# How fast can a quantum state leave itself?

**Student:** You claim that a state with energy spread $\Delta E$ cannot become orthogonal to itself before $t=\pi\hbar/(2\Delta E)$. There is no time operator in the theory, so I don't see which uncertainty relation could give that.

**Lecturer:** The relation will be between the energy and an ordinary observable, with $t$ as a parameter. Here are the premises.

1. The Hamiltonian $H$ is self-adjoint and time-independent, and $|\psi_t\rangle=e^{-iHt/\hbar}|\psi_0\rangle$ with $\langle\psi_0|\psi_0\rangle=1$ and $t\ge 0$.
2. The initial state lies in the domain of $H$, so its energy variance is finite. We also take $\Delta E>0$.
3. The observable $A$ is self-adjoint, bounded and time-independent.

Inner products are linear in the second entry, $\langle A\rangle=\langle\psi_t|A\psi_t\rangle$, and $\Delta$ denotes a standard deviation, so $\Delta A=\|(A-\langle A\rangle)\psi_t\|$.

**Student:** You write $\Delta E$ without a time. Shouldn't it change as the state moves?

**Lecturer:** The evolution operator commutes with $H$ and preserves norms. Hence $\langle H\rangle$ is constant, and

$$\|(H-\langle H\rangle)\psi_t\|=\|e^{-iHt/\hbar}(H-\langle H\rangle)\psi_0\|=\|(H-\langle H\rangle)\psi_0\|=\Delta E .$$

## From the rate of change to an inequality

**Lecturer:** Differentiate $\langle A\rangle$ using $\frac{d}{dt}|\psi_t\rangle=-\frac{i}{\hbar}H|\psi_t\rangle$. The first entry of the inner product is antilinear, so

$$\frac{d\langle A\rangle}{dt}=\frac{i}{\hbar}\Big(\langle H\psi_t|A\psi_t\rangle-\langle A\psi_t|H\psi_t\rangle\Big)=\frac{2}{\hbar}\,\mathrm{Im}\,\langle A\psi_t|H\psi_t\rangle .$$

The second equality holds because the two inner products are complex conjugates and $i(\bar z-z)=2\,\mathrm{Im}\,z$. The bracket is the expectation value of the commutator $[H,A]$, written so that $A\psi_t$ need not lie in the domain of $H$.

**Student:** That contains $A$ and $H$, not their spreads.

**Lecturer:** Subtract the means. Set $|f\rangle=(A-\langle A\rangle)|\psi_t\rangle$ and $|g\rangle=(H-\langle H\rangle)|\psi_t\rangle$. Expanding the product gives

$$\langle f|g\rangle=\langle A\psi_t|H\psi_t\rangle-\langle A\rangle\langle H\rangle .$$

The subtracted term is real, so the imaginary part is unchanged. An imaginary part is no larger in size than the modulus, and the Cauchy–Schwarz inequality bounds the modulus:

$$\left|\frac{d\langle A\rangle}{dt}\right|=\frac{2}{\hbar}\,|\mathrm{Im}\langle f|g\rangle|\le\frac{2}{\hbar}\,|\langle f|g\rangle|\le\frac{2}{\hbar}\,\|f\|\,\|g\|=\frac{2}{\hbar}\,\Delta A\,\Delta E .$$

Wherever the derivative is nonzero, we may divide by it:

$$\Delta E\;\frac{\Delta A}{|d\langle A\rangle/dt|}\ge\frac{\hbar}{2}.$$

**Student:** So the fraction is the uncertainty of time?

**Lecturer:** It is the time in which $\langle A\rangle$ would move by one standard deviation $\Delta A$ if it kept its present rate. It belongs to the chosen $A$ and to the present state. No time was measured, and no operator for time entered.

## Asking whether the state is still the initial one

**Student:** Then each observable has its own time. How do you get a statement about the state itself?

**Lecturer:** Choose the observable that asks whether the system is in the initial state, $P=|\psi_0\rangle\langle\psi_0|$. It is bounded and time-independent, as premise 3 requires. Its expectation value is the survival probability

$$p(t)=\langle\psi_t|P|\psi_t\rangle=|\langle\psi_0|\psi_t\rangle|^2 .$$

Since $P^2=P$, its variance is $(\Delta P)^2=\langle P^2\rangle-\langle P\rangle^2=p-p^2$. The rate inequality becomes

$$\left|\frac{dp}{dt}\right|\le\frac{2\Delta E}{\hbar}\sqrt{p(1-p)} .$$

**Student:** Now you will divide by the root and integrate. But at $t=0$ we have $p=1$, so you would be dividing by zero at the very first instant.

**Lecturer:** The objection is right, so we divide where $0<p<1$ and treat the end points by continuity. Define the angle

$$\theta(t)=\arccos\sqrt{p(t)},\qquad 0\le\theta\le\frac{\pi}{2}.$$

It is continuous, because $p$ is. Where $0<p<1$ it is differentiable, and the chain rule gives

$$\frac{d\theta}{dt}=-\frac{1}{2\sqrt{p(1-p)}}\,\frac{dp}{dt},\qquad\text{so}\qquad\left|\frac{d\theta}{dt}\right|\le\frac{\Delta E}{\hbar}.$$

The claim to prove is $\theta(t)\le\Delta E\,t/\hbar$ for each $t\ge0$.

**Student:** And if $p$ returns to 1 along the way, or touches 0?

**Lecturer:** Fix $t$. If $p(t)=1$, then $\theta(t)=0$ and the claim holds. Otherwise let $s_0$ be the last time before $t$ at which $p=1$. It exists because $p$ is continuous and $p(0)=1$. Next, let $s_1$ be the first zero of $p$ between $s_0$ and $t$, or $s_1=t$ if there is no zero between them.

Between $s_0$ and $s_1$ we have $0<p<1$, so the mean value theorem applies to $\theta$. With $\theta(s_0)=0$ it gives

$$\theta(s_1)\le\frac{\Delta E}{\hbar}(s_1-s_0)\le\frac{\Delta E\,t}{\hbar}.$$

If $s_1=t$, this is the claim. If $s_1<t$, then $p(s_1)=0$ and $\theta(s_1)=\pi/2$. Since $\theta$ cannot exceed $\pi/2$, we get $\theta(t)\le\theta(s_1)\le\Delta E\,t/\hbar$, which is again the claim.

**Student:** Turn it back into a probability, then.

**Lecturer:** Suppose $t\le\pi\hbar/(2\Delta E)$. Then $\theta(t)$ and $\Delta E\,t/\hbar$ both lie between $0$ and $\pi/2$, where the cosine decreases and is not negative. So $\cos\theta(t)\ge\cos(\Delta E\,t/\hbar)\ge0$, and squaring preserves the order:

$$\boxed{\,|\langle\psi_0|\psi_t\rangle|^2\ge\cos^2\!\left(\frac{\Delta E\,t}{\hbar}\right),\qquad 0\le t\le\frac{\pi\hbar}{2\Delta E}\,}$$

Orthogonality means $\theta(t)=\pi/2$. The angle inequality then requires

$$t\ge\frac{\pi\hbar}{2\Delta E}.$$

**Student:** Why restrict the time in the boxed line? The squared cosine is defined for later times too.

**Lecturer:** Past that time the squared cosine rises again, while the angle inequality merely says that $\theta$ is at most some number above $\pi/2$. That puts no positive floor under $p$.

## Could the constant be better?

**Student:** You threw things away twice, once at the imaginary part and once at Cauchy–Schwarz. Perhaps a sharper argument gives a longer minimum time.

**Lecturer:** One example rules that out for a bound depending on $\Delta E$ alone. Take two levels with energies $\pm\varepsilon$, where $\varepsilon>0$, and the initial state $(|+\rangle+|-\rangle)/\sqrt2$. Then $\langle H\rangle=0$ and $\langle H^2\rangle=\varepsilon^2$, so $\Delta E=\varepsilon$. The overlap is

$$\langle\psi_0|\psi_t\rangle=\tfrac12\left(e^{-i\varepsilon t/\hbar}+e^{i\varepsilon t/\hbar}\right)=\cos\frac{\varepsilon t}{\hbar}.$$

Its square equals the bound, and it first vanishes at $t=\pi\hbar/(2\Delta E)$. No larger constant can hold for all states.

**Student:** Then does every state become orthogonal at that time?

**Lecturer:** No. The bound says when orthogonality is not yet possible, and it does not promise that orthogonality occurs. The next example shows a state for which it never does.

## An electron displaced in a quantum dot

**Lecturer:** Consider a model gate-defined semiconductor dot: one electron, one coordinate $x$, effective mass $m$, and a parabolic well of angular frequency $\omega$. The electron starts in the ground state of a well centred at $x=d$. At $t=0$ the gates move the centre to $x=0$. We assume that the switch is sudden, so the state is unchanged by it, and that the curvature stays the same. Afterwards

$$H=\frac{\hat p^2}{2m}+\frac{m\omega^2x^2}{2}$$

is time-independent.

**Student:** The initial state is no eigenstate of this $H$. What is its energy spread?

**Lecturer:** Use the lowering operator of the new well,

$$a=\sqrt{\frac{m\omega}{2\hbar}}\left(x+\frac{i\hat p}{m\omega}\right),\qquad \alpha=d\sqrt{\frac{m\omega}{2\hbar}} .$$

Replacing $x$ by $x-d$ gives the lowering operator of the old well, $a-\alpha$. It annihilates the old ground state, so $a|\psi_0\rangle=\alpha|\psi_0\rangle$. Project this on the new level $|n\rangle$ and write $c_n=\langle n|\psi_0\rangle$. Then $\sqrt{n+1}\,c_{n+1}=\alpha c_n$, and normalisation gives

$$|c_n|^2=e^{-\alpha^2}\frac{\alpha^{2n}}{n!}.$$

This is a Poisson distribution with variance $\alpha^2$. The levels are $(n+\tfrac12)\hbar\omega$, hence $\Delta E=\hbar\omega\alpha$, which is finite as premise 2 requires.

**Student:** Can we see the survival probability itself, to compare it with the bound?

**Lecturer:** Yes. The zero-point energy contributes a common phase, which drops out of the modulus:

$$p(t)=\left|\sum_{n=0}^{\infty}|c_n|^2e^{-in\omega t}\right|^2=\left|e^{\alpha^2(e^{-i\omega t}-1)}\right|^2=e^{-4\alpha^2\sin^2(\omega t/2)} .$$

The exponent is finite, so $p$ never reaches zero.

**Student:** Then the minimum orthogonality time tests nothing here. Give me something that happens.

**Lecturer:** Ask when $p$ first falls to $1/2$. There $\theta=\pi/4$, so the angle inequality demands $t\ge\pi\hbar/(4\Delta E)$. Setting $p=1/2$ in the formula for the dot gives

$$t_{1/2}=\frac{2}{\omega}\arcsin\frac{\sqrt{\ln 2}}{2\alpha},$$

provided the argument does not exceed 1.

Now assume $m=0.2\,m_e$, with $m_e$ the electron mass, $\hbar\omega=2$ meV and $d=40$ nm. These model parameters give:

| Quantity | Value |
|---|---|
| Displacement parameter $\alpha$ | 2.05 |
| Energy spread $\Delta E$ | 4.10 meV |
| Earliest time allowed for $p=1/2$ | 126 fs |
| Time $t_{1/2}$ at which the dot reaches $p=1/2$ | 135 fs |
| Earliest time allowed for orthogonality | 252 fs |
| Survival probability of the dot at that last time | 0.0955 |

The dot reaches one half later than the earliest allowed time, as the bound requires. At the earliest time allowed for orthogonality, its survival probability is still positive.

Turning the angle inequality back into a probability gave the floor $\cos^2(\Delta E\,t/\hbar)$, which is plotted here with the dot's $p(t)$ up to the earliest time allowed for orthogonality, for $m=0.2\,m_e$, $\hbar\omega=2$ meV and $d=40$ nm. The two curves nearly coincide at first, then the dot's curve stays visibly above the floor and crosses $p=1/2$ later. At the right edge the floor comes down to zero, while the dot's curve does not.

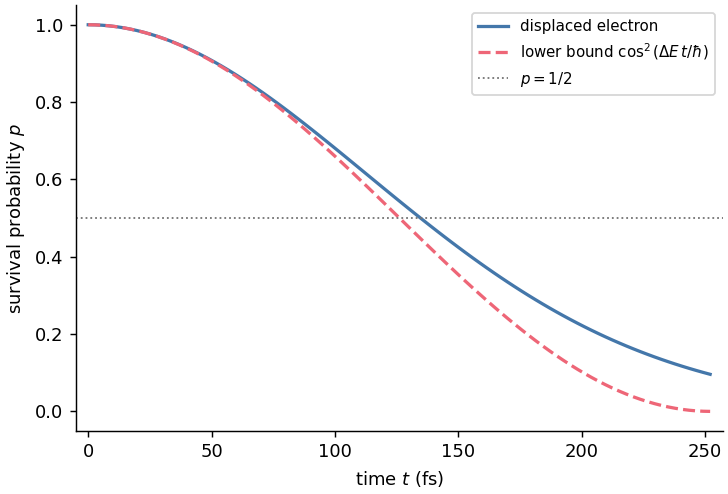

